Wurtzite: internal parameter and bond geometry

Premises and conventions

The hexagonal cell has vectors a₁ and a₂ of equal length a with an angle of 2π/3 between them, and a vector c of length c perpendicular to both. Fractional coordinates refer to a₁, a₂, c. The wurtzite form of ZnS has two formula units per cell:

Zn at (1/3, 2/3, 0) and (2/3, 1/3, 1/2),
S at (1/3, 2/3, u) and (2/3, 1/3, 1/2 + u), with 0 < u < 1/2.

The origin along c is fixed by placing a Zn atom at height zero, so u is the height of the S atom above the Zn atom in its own column, in units of c. Each S atom is taken to be bonded to four Zn atoms: the one directly below it (axial bond) and the three closest ones in the Zn layer above it (basal bonds).

The operation (x, y, z) → (−x, −y, z + 1/2) maps the first Zn site onto the second and the first S site onto the second, up to lattice translations. It is a rotation by π about the c direction combined with a translation, so it preserves lengths and angles. It is therefore enough to treat the S atom at (1/3, 2/3, u).

Step 1. The bond vectors

The axial bond runs from S to the Zn atom at (1/3, 2/3, 0). Its fractional components are

b₀ = (0, 0, −u).

The upper Zn layer contains (2/3, 1/3, 1/2) and its translations by a₁ and a₂. Subtracting the S position, and adding the translations 0, −a₁ and +a₂ in turn, gives the basal bonds

b₁ = (1/3, −1/3, 1/2 − u),
b₂ = (−2/3, −1/3, 1/2 − u),
b₃ = (1/3, 2/3, 1/2 − u).

Step 2. The bond lengths

Since a₁·a₂ = a² cos(2π/3) = −a²/2, a vector with fractional components (p, q, w) has squared length

a²(p² + q² − pq) + c²w².

For b₁ the in-plane bracket is 1/9 + 1/9 + 1/9 = 1/3. For b₂ it is 4/9 + 1/9 − 2/9 = 1/3, and for b₃ it is 1/9 + 4/9 − 2/9 = 1/3. The three basal bonds are therefore equally long, and

axial: ℓₐ = uc,
basal: ℓ_b = √[a²/3 + (1/2 − u)²c²].

Step 3. The condition for four equal bonds

Subtract the squared lengths and expand (1/2 − u)² = 1/4 − u + u². The terms in u² cancel:

ℓ_b² − ℓₐ² = a²/3 + c²/4 − uc² = c²(u₌ − u), where u₌ = 1/4 + a²/(3c²).

Both lengths are positive, so they are equal if and only if u = u₌. If u is smaller than u₌ the axial bond is the shorter one; if u is larger, the axial bond is the longer one. The value u₌ lies below 1/2, as the premises require, when c²/a² > 4/3.

Equal bonds thus impose one relation between u and c/a. They leave c/a free, so they do not by themselves make the tetrahedron regular.

Step 4. The bond angles

Let α be the angle at S between the axial bond and a basal bond. The axial bond points along −c, and each basal bond has the component (1/2 − u)c along +c. Hence

cos α = −(1/2 − u)c/ℓ_b.

Let β be the angle at S between two basal bonds. The difference of any two basal bond vectors is a₁, a₂ or a₁ + a₂, up to sign. Each of these has length a, the last because a² + a² − a² = a². The law of cosines, a² = 2ℓ_b²(1 − cos β), gives

cos β = 1 − a²/(2ℓ_b²).

When the four bonds are equal, ℓ_b = uc and a² = 3c²(u − 1/4). Substitution gives

cos α = 1 − 1/(2u),
cos β = 1 − 3(4u − 1)/(8u²).

The first expression increases with u. The second has the derivative −3(1 − 2u)/(4u³), which is negative for u < 1/2. Along the family of equal-bond structures, a larger u therefore means a smaller α and a larger β. Since u₌ increases when c/a decreases, lowering c/a has the same effect on the angles.

Step 5. Regular tetrahedra

A tetrahedron is regular when its six edges are equal. Three edges join basal Zn atoms and have length a. The other three join the axial Zn atom to a basal one. Their vectors bᵢ − b₀ have squared in-plane length a²/3 and height c/2, so their squared length is a²/3 + c²/4. Equality of all six edges requires

a² = a²/3 + c²/4, hence c/a = √(8/3).

The S atom sits at the centre when it is equidistant from the four vertices, which is the condition of Step 3. With a²/c² = 3/8,

u = 1/4 + (1/3)(3/8) = 3/8.

Both angle formulas then give cos α = cos β = −1/3. The bond length is

ℓ = 3c/8 = (3/8)√(8/3) a = √(3/8) a.

Step 5 singles out the crossing of the two curves plotted here, the bond angles α and β against u for structures with four equal bonds, where c/a follows from u = u₌. As u increases, α falls and β rises. They meet at u = 3/8, where both are 109.47°; elsewhere on the curves the bonds are equal but the tetrahedron is not regular.

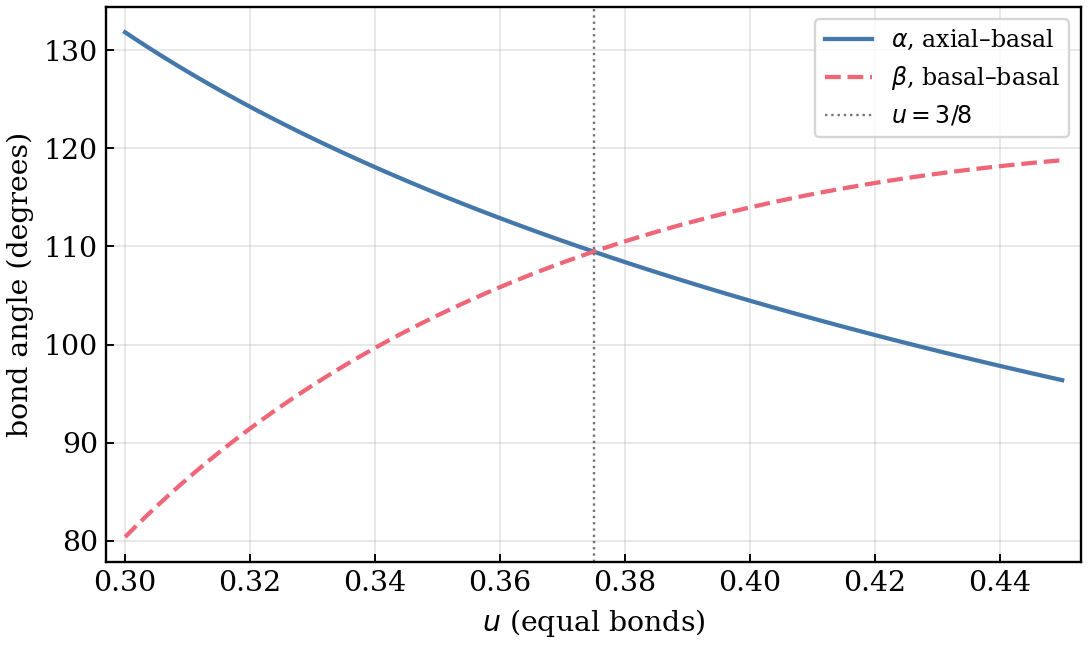

Step 6. Comparison with sphalerite

Sphalerite has a cubic cell of edge a_zb. The Zn atoms occupy a face-centred cubic lattice, and the S atoms occupy the same lattice displaced by (a_zb/4)(1, 1, 1). The lattice translations are (a_zb/2)(h, k, l) with integers h, k, l whose sum is even. Every vector from a Zn atom to an S atom is therefore

(a_zb/4)(1 + 2h, 1 + 2k, 1 + 2l),

with three odd components in the bracket. The smallest sum of three odd squares is 3. It occurs for (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1), which are the four bonds. Their length is √3 a_zb/4, and the scalar product of two different brackets is −1, so the cosine of the angle between them is −1/3. The sphalerite tetrahedra are regular.

Now suppose that the wurtzite form also has regular tetrahedra and that the two forms have the same bond length. Then

√(3/8) a_w = √3 a_zb/4, hence a_w = a_zb/√2,

and, with c_w = √(8/3) a_w,

c_w = 2a_zb/√3.

The volume per formula unit agrees as well. The hexagonal cell has volume (√3/2)a_w²c_w and holds two formula units, which gives

(√3/4)(a_zb²/2)(2a_zb/√3) = a_zb³/4.

This is the sphalerite value, since the cubic cell holds four formula units.

The two forms differ beyond the bonded neighbours. In wurtzite, the S atom at height uc also faces the next Zn atom in its column, at height c. For u = 3/8 their separation is 5c_w/8 = 5ℓ/3. In sphalerite, the next sum of three odd squares after 3 is 9 + 1 + 1 = 11, so the closest non-bonded Zn–S pairs are √11 a_zb/4 = √(11/3) ℓ apart. Because 25/9 < 11/3, the wurtzite pair is closer.

Numerical illustration: a model of ZnS

Take a model ZnS crystal with an assumed sphalerite edge a_zb = 5.4 Å. The results below belong to this model. Its bond length is √3 a_zb/4 = 2.338 Å. The wurtzite form with regular tetrahedra and the same bond length has

a_w = 3.818 Å, c_w = 6.235 Å, u = 3/8,

and every bond angle is 109.47°. The closest non-bonded Zn–S distance in the sphalerite form is 4.477 Å, whereas the column pair in the wurtzite form is 3.897 Å apart.

Next let c be shorter than c_w by an assumed 1 percent, with a = a_w unchanged, so that c = 6.173 Å. If u stayed at 3/8, the bonds would be unequal:

ℓₐ = 2.315 Å, ℓ_b = 2.336 Å.

The axial bond is the shorter one, as Step 3 requires for u < u₌. Equal bonds are restored at

u₌ = 1/4 + a²/(3c²) = 0.3775,

where all four have length u₌c = 2.331 Å. The angles are then α = 108.93° and β = 110.01°. The four bonds are equal, but the tetrahedron is not regular.